# Silicon-poor resist near the barrier threshold: what one change does

## Model and baseline

I treat a flat film of silicon-containing resist in an oxygen plasma. The plasma consumes polymer, the silicon left behind becomes oxide, and the plasma also removes that oxide. My premises are these.

- Under an oxide of thickness $x$ the polymer surface recedes at speed $v=v_0e^{-x/L}$. Here $v_0$ is the speed on a bare surface and $L$ is the attenuation length of the oxide.
- Each unit volume of polymer consumed yields a volume $p$ of oxide. This $p$ is a constant of the resist.
- Oxide that is present is removed at constant speed $s$.
- Thickness means oxide volume per unit area. It may be smaller than an atomic layer, and I assume that the exponential law holds for this average.
- On a bare surface with $pv_0\le s$, oxide is removed as fast as it forms. Then $x$ stays at zero and $v=v_0$.

If all the silicon stays in the oxide, $p=n_{\rm resist}/n_{\rm oxide}$, where each $n$ is a number of silicon atoms per volume. At fixed $n_{\rm oxide}$, a change in silicon content is then a proportional change in $p$.

My model resist has these assumed parameters: $v_0=$ 4 nm/s, $s=$ 0.2 nm/s, $L=$ 2 nm and $p=$ 0.055. The plasma runs for 60 s, starting from a bare surface. The threshold ratio is

$$r=\frac{pv_0}{s},$$

which here equals 1.10. A barrier forms when $r>1$, so this resist sits just above the threshold.

**The question.** I change one parameter at a time and hold the others fixed:

1. $p$ is multiplied by 1.2;
2. $v_0$ is multiplied by 1.2;
3. $L$ is doubled;
4. $s$ is multiplied by 1.05;
5. $s$ is multiplied by 1.2;
6. $p$ is divided by 1.2.

What happens to the steady oxide thickness, to the steady polymer loss rate, and to the total polymer lost in the run?

## The result I need

Oxide gain minus oxide removal gives

$$\frac{dx}{dt}=pv_0e^{-x/L}-s .$$

I set $u=e^{x/L}$. Since $du/dt=(u/L)\,dx/dt$, the equation becomes linear:

$$\frac{du}{dt}=\frac{pv_0-su}{L}.$$

With $u(0)=1$ and $r>1$, the solution is

$$e^{x/L}=r+(1-r)e^{-st/L}.$$

The distance of $u$ from its final value shrinks by a factor $e$ in each time $L/s$, which is 10 s for the baseline. At long times $u\to r$, so

$$x_\infty=L\ln r,\qquad v_\infty=\frac{v_0}{r}=\frac{s}{p}.$$

The barrier therefore divides the bare loss rate by $r$. Just above threshold that factor is close to one: the barrier exists, but it protects little.

For the total loss I use the oxide balance. If $Y$ is the thickness of polymer consumed, then $pY$ is the oxide made and $st$ is the oxide removed. What remains is $x=pY-st$, hence

$$Y(t)=\frac{st+x(t)}{p}.$$

The first term is the loss at the steady rate. The second is the price of building the barrier, and it tends to $(L/p)\ln r$.

## Prediction by reasoning

**More silicon (change 1).** Each nanometre of polymer now makes more oxide. A steady barrier needs oxide production equal to $s$, and less polymer suffices for that. The steady loss rate must fall by the same factor by which $p$ rises. The oxide thickens by $L\ln(p'/p)$, where a prime marks the new value.

The total loss falls too. The equation for $u$ has a larger source term, so $u$ is larger at every $t>0$, and $v=v_0/u$ is smaller.

**Faster attack on the polymer (change 2).** My first impulse is to say that the steady loss rate rises. The balance forbids it: production must still equal $s$, and neither $s$ nor $p$ has changed. The oxide thickens until it cancels the stronger attack, so $v_\infty$ stays put and $x_\infty$ grows by $L\ln(v_0'/v_0)$.

The total loss does rise, because the thicker barrier has to be paid for in polymer. At fixed $p$, $s$ and $t$, the balance says that $Y$ and $x$ rise together. The extra loss tends to a fixed amount,

$$\Delta Y_\infty=\frac{L}{p}\ln\frac{v_0'}{v_0},$$

and does not keep growing with time.

**A more transparent oxide (change 3).** Again $s/p$ is untouched, so the steady loss rate does not move. The same attenuation $1/r$ now takes twice the thickness. The barrier also needs twice the time constant to form. The total loss rises, and the increase tends to $(L/p)\ln r$, one more barrier's worth of polymer.

**Slightly faster oxide removal (change 4).** The ratio $r$ falls but stays above one. The steady loss rate rises in proportion to $s$, while the barrier thins by $L\ln(s'/s)$. The total loss rises: in the equation for $u$ a larger $s$ removes more at every stage, so $u$ is smaller and $v_0/u$ is larger at every $t>0$.

**Much faster oxide removal (change 5).** Here proportional reasoning needs a check. The threshold is reached when $s$ has risen by the factor $r$. The proposed factor is larger than that, so the barrier vanishes. The formula $s/p$ would now exceed $v_0$, but a bare surface loses polymer at $v_0$. Both regimes fit in one line:

$$v_\infty=\min\!\left(v_0,\frac{s}{p}\right).$$

The rise is therefore by the factor $r$, less than the factor applied to $s$.

**Less silicon (change 6).** Dividing $p$ by a number larger than $r$ also crosses the threshold. The surface stays bare, and the polymer cannot tell which of the two parameters caused it. Changes 5 and 6 must give the same loss.

Near the threshold the two steady quantities respond very differently. For a small change in $p$ at fixed $v_0$, $s$ and $L$,

$$\frac{d\ln x_\infty}{d\ln p}=\frac{1}{\ln r},\qquad \frac{d\ln v_\infty}{d\ln p}=-1 .$$

The first coefficient is 10.5 for the baseline and grows without bound as $r\to1^+$. A large relative change in thickness thus goes with a modest relative change in loss rate. The thickness itself is small there, and its absolute response is simply $L$ per unit change of $\ln p$.

## Prediction by calculation

I put the new parameters into $x_\infty$, $v_\infty$ and $Y(t)$. For changes 5 and 6 I use the bare-surface values $x=0$, $v=v_0$ and $Y=v_0t$.

| Case | $r$ | $x_\infty$ (nm) | $v_\infty$ (nm/s) | $Y$ after the run (nm) |
|---|---:|---:|---:|---:|
| Baseline | 1.10 | 0.191 | 3.64 | 221.6 |
| 1: $p$ multiplied by 1.2 | 1.32 | 0.555 | 3.03 | 190.2 |
| 2: $v_0$ multiplied by 1.2 | 1.32 | 0.555 | 3.64 | 228.3 |
| 3: $L$ doubled | 1.10 | 0.381 | 3.64 | 224.8 |
| 4: $s$ multiplied by 1.05 | 1.05 | 0.0930 | 3.82 | 230.8 |
| 5: $s$ multiplied by 1.2 | 0.917 | 0 | 4.00 | 240.0 |
| 6: $p$ divided by 1.2 | 0.917 | 0 | 4.00 | 240.0 |

The signs agree with the reasoning. Now I read off the sizes.

In change 1 the steady loss rate falls by 16.7 percent, and the run saves 31.4 nm of polymer. The steady oxide becomes 2.91 times as thick. That factor is $1+\ln(p'/p)/\ln r$, which is large because $\ln r$ is small.

In change 2 the thickness response is identical, since $p$ and $v_0$ enter $r$ as a product. The loss response has the opposite sign: the run costs an extra 6.62 nm. The long-time limit of this extra loss is 6.63 nm.

Change 3 costs an extra 3.14 nm, against a long-time limit of 3.47 nm. The run is shorter, measured in the new time constant 20 s, so more of the barrier remains to be built.

Change 4 raises the steady loss rate by 5 percent and the total loss by 9.14 nm. It also takes away 51.2 percent of the steady oxide thickness. Change 5 raises the steady loss rate by 10 percent, although $s$ rose by 20 percent. Beyond the threshold, further increases in $s$ do nothing to the polymer.

## The same change made after the barrier has settled

The table assumes a fresh bare surface. I now let the baseline barrier reach its steady state and then multiply $v_0$ by $g=$ 1.2.

By reasoning: the thickness cannot jump, so the loss rate jumps by the full factor $g$. The oxide then thickens and brings the rate back to where it was. The response is a pulse, not a new level.

By calculation: I count $t$ from the change, so $u(0)=r$, while the new final value is $gr$. The linear equation gives

$$u(t)=gr+(r-gr)e^{-st/L},$$

and division into $gv_0$ gives

$$v(t)=\frac{s/p}{1-(1-1/g)e^{-st/L}}.$$

The rate jumps from 3.64 to 4.36 nm/s. After one time constant it is back down to 3.87 nm/s, and it ends at its old value. The area of the pulse above the steady rate is

$$\int_0^\infty\left(v-\frac{s}{p}\right)dt=\frac{L}{p}\ln g,$$

or 6.63 nm of polymer. This is the limit already found for two separate runs from bare surfaces, and the oxide balance explains why: in both cases the extra polymer supplies the same extra oxide, $L\ln g$.

A step in $s$ behaves the other way round. At the moment of the step $v=v_0e^{-x/L}$ contains no changed quantity, so the loss rate starts at its old value. It then drifts to the new level $\min(v_0,s'/p)$. Thus a change in polymer attack gives a temporary response as long as the barrier survives, whereas a change in oxide removal gives a delayed and lasting one.

After the step in $v_0$ the loss rate starts high and falls back towards its old steady value, whereas after the step in $s$ it starts at that value and climbs to a higher level. Both curves begin with the settled baseline barrier at $t=0$, when either $v_0$ is multiplied by 1.2 or $s$ by 1.05; all other parameters keep their baseline values.

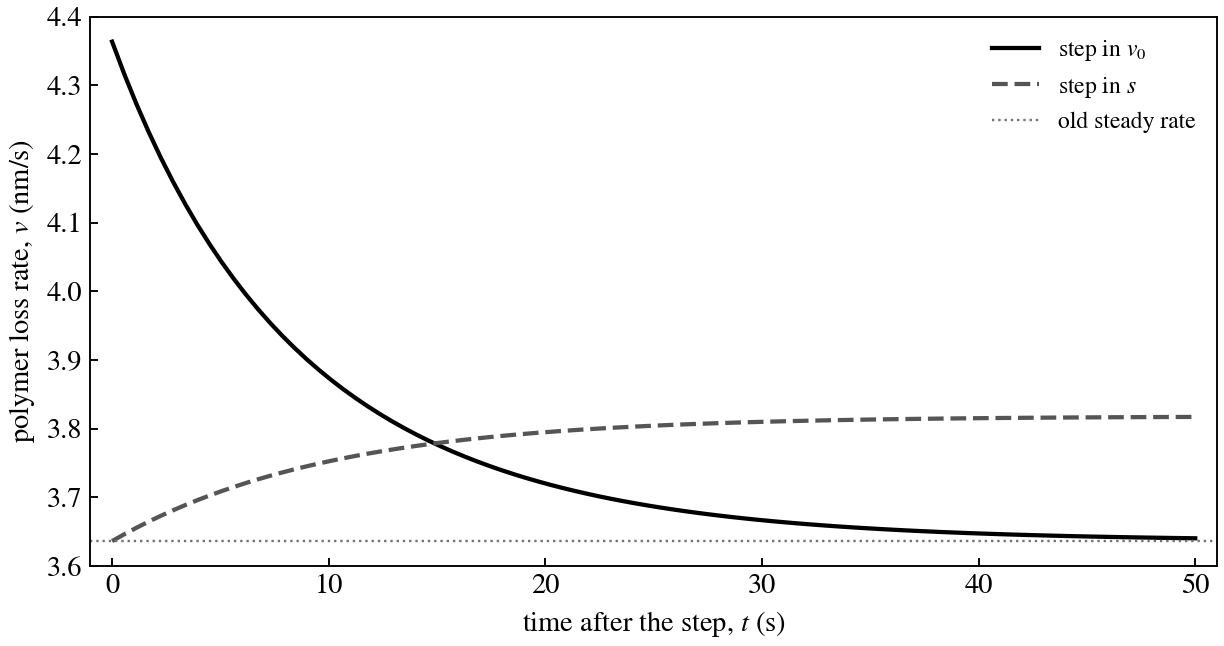

